Lower critical dimension from phase fluctuations and wall energies

The lower critical dimension d_l is the dimension at and below which thermal motion destroys an ordered state at every temperature T > 0, and above which order survives at low enough T. We derive d_l = 2 for a continuous symmetry and d_l = 1 for a discrete one by two routes. Route A computes thermal averages from normal modes and from a transfer matrix. Route B finds the energy needed to turn one part of the system against another, and then the probability of doing so. At each line marked "Predict", stop and answer before reading on.

1. The model

Let m(r) be a two-component magnetisation in a d-dimensional region of linear size L. A configuration has the Boltzmann weight exp(−H/kT), where k is Boltzmann's constant and H is the Ginzburg–Landau functional

H = ∫ d^dr [ (c/2)|∇m|² − (b/2)|m|² + (u/4)|m|⁴ ],

with c, b and u positive. The last two terms are least at |m| = m₀ = √(b/u). We hold the amplitude at this value and write m = m₀(cos θ, sin θ). Then |∇m|² = m₀²(∇θ)², and the last two terms are a constant, which we drop. Adding an energy that favours one axis in the plane of m gives

H = ∫ d^dr [ (ρ_s/2)(∇θ)² + K sin²θ ].   (1)

Here ρ_s = c m₀² is the stiffness, with the dimension energy × length^(2−d), and K ≥ 0 is the anisotropy energy per unit d-dimensional volume. We take θ to be a single-valued real field, which excludes vortices. The shortest length in the model is a, and L ≫ a.

For K = 0 every uniform θ has the same energy: the symmetry is continuous. For K > 0 there are two distinct ground states, θ = 0 and θ = π: the symmetry is discrete. Where we must sum over the choices between these two states, we represent them by Ising spins s = ±1 on a cubic lattice of spacing a in d dimensions, with

H = −J Σ s_i s_j,   J > 0,   (2)

the sum running over nearest-neighbour pairs. A pair of opposite spins costs 2J more than a pair of equal spins.

We use two tests of order. One asks whether the mean magnetisation along a fixed reference direction stays nonzero as L → ∞. The other asks whether, in the infinite system, the correlation function of two points a distance x apart,

G(x) = ⟨cos[θ(x) − θ(0)]⟩,

tends to a positive limit as x → ∞. For Ising spins G is the mean product of the two spins.

We write Ω_d for the area of the unit sphere in d dimensions: Ω₁ = 2, Ω₂ = 2π and Ω₃ = 4π. We also need the Fourier transform of a Gaussian: a Gaussian variable φ of zero mean obeys

⟨cos φ⟩ = exp(−⟨φ²⟩/2).   (3)

2. Route A: thermal averages

Step A1. The mean square of one mode

Set K = 0, take a periodic box, and expand

θ(r) = L^(−d/2) Σ_q θ_q exp(iq·r).

Because θ is real, θ_(−q) is the complex conjugate of θ_q. The mode q = 0 turns the whole system at no cost. We set it to zero, so that θ is measured from its spatial mean, which serves as the reference direction. The plane waves are orthogonal, and (1) becomes

H = (ρ_s/2) Σ_q q² |θ_q|².

Predict: how does ⟨|θ_q|²⟩ depend on q, and which modes fluctuate most?

The pair q, −q contributes ρ_s q² [(Re θ_q)² + (Im θ_q)²] to H. The real and imaginary parts are therefore independent Gaussian variables. By equipartition each of the two terms has the mean energy kT/2, so

⟨|θ_q|²⟩ = kT/(ρ_s q²).   (4)

The longest waves fluctuate most, because a long wave is locally close to a uniform rotation, which costs nothing.

Step A2. The sum over modes

The variance at a point is ⟨θ²⟩ = L^(−d) Σ_q ⟨|θ_q|²⟩. We replace L^(−d) Σ_q by ∫ d^dq/(2π)^d and adopt the cutoffs 1/L < q < 1/a:

⟨θ²⟩ = (kT/ρ_s) ∫ d^dq/[(2π)^d q²] = (kT/ρ_s) [Ω_d/(2π)^d] ∫ q^(d−3) dq.   (5)

Predict: the long waves are large, but there are few of them. For which d does the integral stay finite as L → ∞?

Call the last integral I. Between the limits 1/L and 1/a it is

I = [L^(2−d) − a^(2−d)]/(2 − d)   for d ≠ 2,
I = ln(L/a)   for d = 2.   (6)

For d < 2 it diverges as L^(2−d), for d = 2 it diverges logarithmically, and for d > 2 it has a finite limit. In particular,

d = 1:   ⟨θ²⟩ = kT(L − a)/(πρ_s),
d = 2:   ⟨θ²⟩ = [kT/(2πρ_s)] ln(L/a),   (7)
d = 3:   ⟨θ²⟩ = [kT/(2π²ρ_s)] (1/a − 1/L).

Step A3. From the variance to the magnetisation

Predict: an angle matters modulo 2π. What does an unbounded ⟨θ²⟩ do to the mean magnetisation?

The angle θ is a sum of Gaussian variables and is therefore Gaussian. Equation (3) gives the magnetisation along the reference direction,

M = m₀⟨cos θ⟩ = m₀ exp(−⟨θ²⟩/2).

In d = 1 it falls exponentially with L. In d = 3 it tends to m₀ exp[−kT/(4π²ρ_s a)], which is positive. In d = 2 it falls as a power:

M = m₀ (a/L)^(η/2),   with η = kT/(2πρ_s).   (8)

By (6), M vanishes as L → ∞ at every T > 0 if d ≤ 2, and stays positive if d > 2. For the continuous symmetry, d_l = 2.

Step A4. Correlations

The difference θ(x) − θ(0) is Gaussian too, so G(x) = exp[−D(x)/2], where D(x) is the variance of that difference. Each mode enters it with the factor |exp(iq·x) − 1|² = 2(1 − cos q·x), and (4) gives

D(x) = (2kT/ρ_s) ∫ d^dq (1 − cos q·x)/[(2π)^d q²].   (9)

The factor 1 − cos q·x vanishes as q² at small q, so we may now let L → ∞.

Predict: waves much longer than x turn both points together. Which length takes the place of L in (7), and what form does G take in d = 2?

The distance x takes its place. In d = 2 the average of cos q·x over the directions of q is the Bessel function J₀(qx). With v = qx,

D(x) = 2η ∫ [1 − J₀(v)] dv/v,   v from 0 to x/a.

Split the integral at v = 1. The part below 1 is a constant. Above 1, the term 1/v gives ln(x/a), and the integral of J₀(v)/v converges at large v, because J₀ is bounded by a multiple of 1/√v. For x ≫ a, therefore,

D(x) ≈ 2η [ln(x/a) + C].

The constant is a standard Bessel integral, C = γ − ln 2 = −0.116, where γ is Euler's constant. It follows that

G(x) ≈ exp(−ηC) (a/x)^η.   (10)

The correlations of this planar, or XY, model fall as x^(−η). Rescaling the cutoff a changes the prefactor and leaves η unchanged.

In d = 1, for x ≫ a, we extend (9) to all q. The integral of (1 − cos qx)/q² from 0 to ∞ is πx/2, so D = kTx/ρ_s and G = exp[−kTx/(2ρ_s)]. In d = 3 the function 1/q² is integrable over q < 1/a, and the cosine term of (9) tends to zero at large x by the Riemann–Lebesgue lemma. Then G tends to exp(−⟨θ²⟩) = (M/m₀)², which is positive. The second test of order thus also gives d_l = 2.

Step A5. The discrete symmetry

Now let K > 0 and expand about θ = 0 to second order. The anisotropy becomes Kθ² = (ρ_s/2)θ²/δ², where

δ = √(ρ_s/K)/√2.   (11)

Predict: does the divergence at small q survive? If it does not, is order established in every dimension?

In (4) and (5), q² is replaced by q² + 1/δ². The radial integrand is now at most δ²q^(d−1), so the integral converges at small q for every d > 0. In d = 2, with L → ∞,

⟨θ²⟩ = (η/2) ln(1 + δ²/a²).   (12)

This does not establish order. The expansion keeps one minimum and has discarded the configurations in which part of the system lies at θ = π. To include both states, we compute the correlation function of the Ising model (2).

In d = 1 put j = J/kT. The weight of a configuration is a product of factors exp(j s s′), one for each pair of neighbours s and s′. These factors form a two-by-two transfer matrix with exp(j) on the diagonal and exp(−j) off it. Its eigenvectors are (1, 1) and (1, −1), with the eigenvalues 2 cosh j and 2 sinh j.

In an infinite chain the larger eigenvalue selects the vector (1, 1) on both sides of the two spins under study. Inserting a spin multiplies the components by +1 and −1, which exchanges the two eigenvectors. Each of the n bonds between the two spins therefore carries 2 sinh j in place of 2 cosh j, and

G(na) = (tanh j)^n.   (13)

At every T > 0 we have tanh j < 1, so G decays exponentially and the chain has no order.

In d = 2 we use the Onsager–Yang theorem for the nearest-neighbour square lattice in zero field. It gives a spontaneous magnetisation per spin of [1 − 1/sinh⁴(2j)]^(1/8) when sinh 2j > 1, that is, for

kT < 2J/ln(1 + √2) = 2.27 J.   (14)

By Griffiths's inequality, adding ferromagnetic bonds cannot lower the spin correlations of an Ising ferromagnet. A lattice with d > 2 is a stack of coupled square lattices, so it orders as well. For the discrete symmetry, d_l = 1.

3. Route B: the cost of a wall

We start again from (1) and (2), work in real space, and use no result of Route A.

Step B1. Reversing the order across a box

Take a cube of side L. Fix θ = 0 on the face y = 0 and θ = π on the opposite face y = L, and leave the other faces free. Gradients parallel to the fixed faces add a non-negative energy, so the least energy belongs to a profile θ(y). Let a prime denote d/dy, and begin with K = 0.

Predict: is it cheaper to make the turn in a thin layer or to spread it over the whole box?

A uniform turn through π in a layer of thickness w costs (ρ_s/2)(π/w)² w = π²ρ_s/(2w) per unit area, which falls as w grows. No profile does better than w = L, because the Cauchy–Schwarz inequality gives

∫ θ′² dy ≥ (∫ θ′ dy)²/L = π²/L,

with equality for constant θ′. Multiplying by the cross-section L^(d−1), we find

E_twist = (π²/2) ρ_s L^(d−2).   (15)

Predict: with K > 0, a layer of intermediate angles costs anisotropy energy in proportion to its thickness. What happens to the power of L?

The two costs now balance at a finite thickness. To find it, put δ = √(ρ_s/K)/√2 and complete the square:

(ρ_s/2)θ′² + K sin²θ = (ρ_s/2)(θ′ − sin θ/δ)² + (ρ_s/δ) θ′ sin θ.

The last term integrates to (ρ_s/δ) ∫ sin θ dθ = 2ρ_s/δ for any profile running from 0 to π. The square is non-negative, and it vanishes if θ′ = (sin θ)/δ. The solution centred at y₀ is

θ(y) = 2 arctan exp[(y − y₀)/δ].

This is a wall of thickness of order δ. It meets the boundary values up to exponentially small terms when its centre lies many lengths δ from both faces. For L ≫ δ, therefore,

E_wall = σ L^(d−1),   with σ = 2ρ_s/δ = 2√(2ρ_s K).   (16)

A flat wall in the Ising model has the same form, with σ = 2J/a^(d−1), since it cuts (L/a)^(d−1) bonds.

The cost of a reversal grows with L for d > 1 if the symmetry is discrete, and for d > 2 if it is continuous. At d = 1 and d = 2 respectively it is independent of L. To decide these two borderline cases, and to show that a growing cost does protect order, we must turn energies into probabilities.

Step B2. Walls in a chain

Predict: a wall in an Ising chain costs 2J whatever the length of the chain. Can a low temperature keep all walls out?

A single wall can sit on any of L/a bonds, which gives it the entropy k ln(L/a). Its free energy is

ΔF = 2J − kT ln(L/a),

and this is negative for L > a exp(2J/kT). At any T > 0 a long enough chain contains walls.

In an open chain the energy is 2J times the number of walls, plus a constant, and the walls can be placed freely. Each bond therefore holds a wall independently of the others, with the probability p = 1/[1 + exp(2J/kT)]. Every wall between two spins reverses the sign of their product. Each intervening bond thus contributes the mean factor (1 − p) − p, and

G(na) = (1 − 2p)^n.   (17)

Since 0 < p < 1/2, this tends to zero: there is no order in d = 1.

Step B3. Walls in a plane

Take a square lattice and fix all boundary spins at +1. Draw a segment of length a across each bond that joins opposite spins. A spin equal to −1 must then be enclosed by a closed wall of n segments, where n is even and at least 4. Such a wall costs 2Jn.

Predict: the number of possible walls also grows with n. Does their entropy win again?

We follow Peierls and bound both factors. Take any configuration that contains a given closed wall, and reverse all spins inside that wall. This removes the wall, leaves the other segments in place, and lowers the energy by 2Jn. Different configurations have different images, so the probability of the given wall is at most exp(−2nJ/kT).

A wall of n segments that encloses a given site crosses the half-line to the right of the site at one of at most n/2 places. From there, each of the remaining n − 1 segments has at most 3 directions. There are thus at most (n/2) 3^(n−1) such walls. Put n = 2l and z = 9 exp(−4J/kT). For z < 1 the probability P that the given spin is −1 obeys

P ≤ (1/3) Σ l z^l = z²(2 − z)/[3(1 − z)²],   (18)

where the sum runs over l = 2, 3, 4, and so on.

The bound is independent of L, rises with z, and equals 1/2 at z = 1/2. The mean spin 1 − 2P therefore stays above a positive number as L → ∞ whenever z < 1/2, that is, for

kT < 4J/(ln 2 + 2 ln 3) = 1.38 J.   (19)

The energy of a wall grows in proportion to its length and its entropy grows no faster, so the energy wins at low T. Griffiths's inequality, by which added ferromagnetic bonds cannot lower the mean spin, extends the order to d > 2. Together with Step B2 this gives d_l = 1 for the discrete symmetry.

Step B4. Turning a patch against a distant boundary

Return to K = 0. Fix θ = 0 on a sphere of radius L, and let φ be the average of θ over a small concentric sphere of radius a. We call φ the angle of the central patch, and we seek the least energy E(φ) at given φ.

Predict: by (15), a twist on any one length scale costs the same in d = 2. What happens to the cost if the turn is shared among all the scales from a to L?

Try a radial profile that equals φ for r < a and satisfies Laplace's equation, the condition for a stationary gradient energy, for a < r < L. There r^(d−1) dθ/dr is constant. The total change of θ must be −φ, so

dθ/dr = −φ r^(1−d)/Λ,   with Λ = ∫ r^(1−d) dr from a to L.

Its energy is

E(φ) = (ρ_s/2) Ω_d ∫ (dθ/dr)² r^(d−1) dr = ρ_s Ω_d φ²/(2Λ).   (20)

In d = 2 we have Λ = ln(L/a), so E = πρ_s φ²/ln(L/a). Sharing the turn among the scales makes its cost vanish as L → ∞.

To find the probability of φ, write any configuration as this profile plus a remainder χ. The remainder vanishes on the outer boundary and has zero average over the small sphere. After an integration by parts, the cross term in H is proportional to the integral of χ times the Laplacian of the profile. That Laplacian is spread uniformly over the small sphere and is zero elsewhere, so the cross term vanishes:

H = E(φ) + H[χ].

Since H[χ] ≥ 0, the trial profile is the minimum. Moreover, the sum over χ gives a factor independent of φ, so the probability of φ is proportional to exp[−E(φ)/kT]. This is a Gaussian, with

⟨φ²⟩ = kTΛ/(Ω_d ρ_s).   (21)

For d ≠ 2, Λ = [L^(2−d) − a^(2−d)]/(2 − d). The variance thus diverges as L^(2−d) for d < 2 and stays finite for d > 2. In d = 2 it is

⟨φ²⟩ = [kT/(2πρ_s)] ln(L/a).   (22)

By (3), ⟨cos φ⟩ tends to zero for d ≤ 2 and to a positive limit for d > 2. A distant boundary orients the patch in the second case and fails to do so in the first. For the continuous symmetry, d_l = 2.

Step B5. Turning two patches against each other

In an infinite plane take two patches of radius a whose centres are a distance x > 2a apart. Let ψ be the angle of the first minus the angle of the second.

Predict: how does ⟨ψ²⟩ compare with (22) when L is replaced by x?

Let r₁ and r₂ be the distances from the two centres, each replaced by a wherever it is smaller than a. The profile

θ = A ln(r₂/r₁)

vanishes at infinity and satisfies Laplace's equation except on the two circles. The quantity −∇²θ is spread uniformly over them, with the total 2πA on the first and −2πA on the second. As in Step B4, the cross term with any remainder that leaves ψ unchanged is zero. The profile is therefore the minimum at given ψ, and its energy fixes the probability of ψ.

By the mean-value property of harmonic functions, ln r₂ averages to ln x over the first circle. The two patch angles are thus A ln(x/a) and −A ln(x/a), so A = ψ/[2 ln(x/a)]. Integrating by parts,

E(ψ) = (ρ_s/2) ∫ θ(−∇²θ) d²r = πρ_s Aψ = πρ_s ψ²/[2 ln(x/a)].

The weight exp[−E(ψ)/kT] gives ⟨ψ²⟩ = [kT/(πρ_s)] ln(x/a), which is twice (22) with x in place of L. Equation (3) then gives the correlation of the two patches,

⟨cos ψ⟩ = (a/x)^η,   with η = kT/(2πρ_s).   (23)

4. The two routes side by side

Predict: which features must agree between the routes, and which may depend on how a and L were introduced?

The substitution q = 1/r turns I into Λ, so (5) and (21) have the same dependence on L in every dimension. Their prefactors are Ω_d/(2π)^d and 1/Ω_d. These differ in d = 1 and d = 3, where rescaling L or a changes the coefficient of a power, and the routes define those lengths differently. In d = 2 a rescaling adds a constant to the logarithm and leaves its coefficient unchanged, and both prefactors equal 1/(2π). Accordingly (10) and (23) have the same exponent.

For the discrete symmetry, 1 − 2p = tanh(J/kT), so (13) and (17) coincide. The range (19), in which the wall count proves order, lies inside the ordered range (14).

5. A model magnetic monolayer

Consider a magnetic monolayer on a substrate, such as iron on tungsten, and represent it by (1) with d = 2. We assume that the magnetisation lies in the film plane, and we assume the parameters ρ_s = 30 meV and a = 0.3 nm. All the numbers below belong to this model and are not measured properties of iron on tungsten.

At T = 200 K the thermal energy is kT = 17.2 meV, and η = 0.0914.

Predict: with K = 0 the infinite film has no magnetisation. How large must a finite film be for M to fall to m₀/2?

Equations (7) and (8) give:

L = 10 nm:   ⟨θ²⟩ = 0.321,   M/m₀ = 0.852
L = 1000 nm:   ⟨θ²⟩ = 0.742,   M/m₀ = 0.690

Setting (a/L)^(η/2) = 1/2 gives L = a × 2^(2/η) = 1.2 mm. A small η makes the loss of order slow, although the limit of M is zero.

The film's variance creeps upward with L, between that of a chain, which grows in proportion to L, and that of a three-dimensional body, which levels off at 0.029. The curves show (7) at T = 200 K and a = 0.3 nm, with ρ_s a^(d−2) = 30 meV in each dimension. The chain reaches the line ⟨θ²⟩ = 2 ln 2, where M = m₀/2, already at L = 2.6 nm, while the film stays below it over the whole range shown.

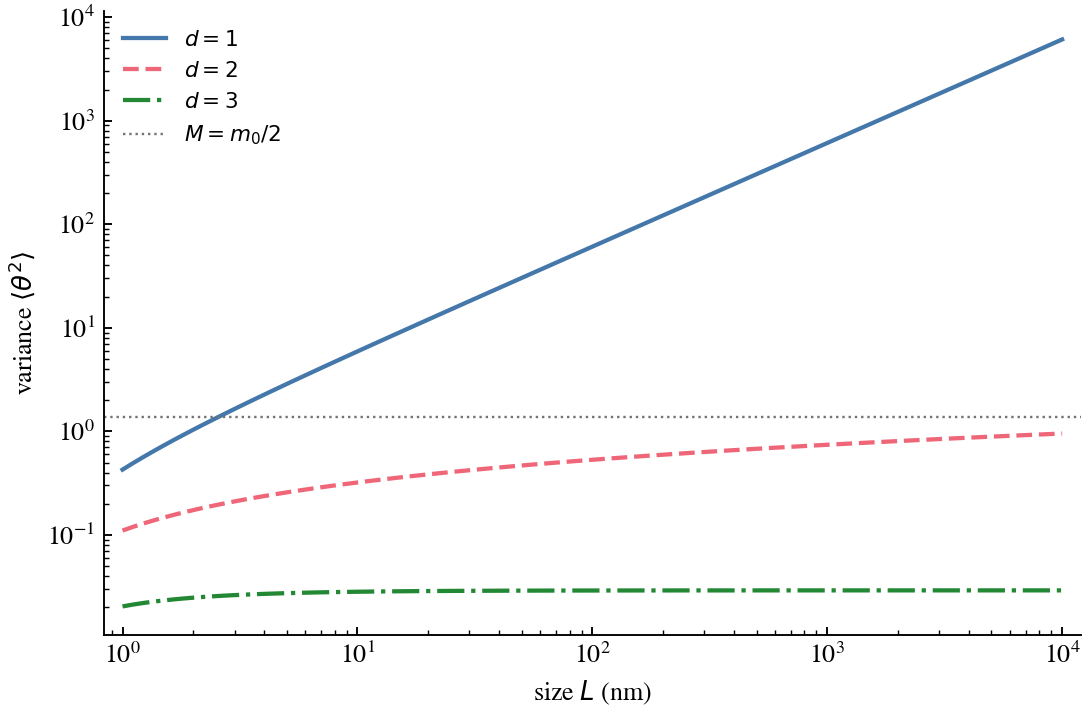

Now add an easy axis in the plane, with an assumed K = 1 meV/nm². Then δ = 3.87 nm and σ = 15.5 meV/nm. The quadratic result (12) is ⟨θ²⟩ = 0.234, independent of L.

Predict: what does the easy axis do to the cost of reversing the magnetisation across a square of side 1000 nm?

Without it, (15) gives 8.59 kT, the same as for a square of any other size. With it, (16) gives 899 kT, and this grows in proportion to L. The easy axis moves the model film from d = d_l = 2 to d = 2 > d_l = 1, where order survives at low temperature.

6. What each route assumes

Both routes assume classical equilibrium statistics and a local energy: a squared gradient in (1) and nearest-neighbour bonds in (2). For the continuous symmetry both assume a fixed amplitude, a given stiffness ρ_s, a shortest length a and a single-valued θ. The exponent η = kT/(2πρ_s) is thus a result for configurations without vortices. For the discrete symmetry both represent the two ground states by Ising spins, and both use Griffiths's inequality to pass from d = 2 to higher dimensions.

Route A assumes a periodic, uniform system with an energy quadratic in θ, so that plane waves are independent Gaussian modes. It replaces their sum by an integral with sharp cutoffs. The value 2 comes from the power q² in (4): with a mode energy proportional to q^μ, the radial integrand of (5) would be q^(d−1−μ), and the integral would diverge for d ≤ μ. For K > 0 the mode calculation assumes small angles about one minimum, so it cannot decide the discrete case. There the route rests on the transfer matrix in d = 1 and on the Onsager–Yang theorem in d = 2.

Route B assumes that order can be tested by fixing the boundary, and its wall energy (16) assumes L ≫ δ. The costs L^(d−1) and L^(d−2) locate the borderline dimensions, and a further step converts each cost into a probability. For the discrete symmetry that step is the count of walls, which gives (19) as a sufficient condition for order and does not give the transition temperature. For the continuous symmetry it is the separation H = E(φ) + H[χ], which rests on H being quadratic in θ. This route uses neither the mode expansion nor the Onsager–Yang theorem, and it reaches the same values: d_l = 1 for the discrete symmetry and d_l = 2 for the continuous one.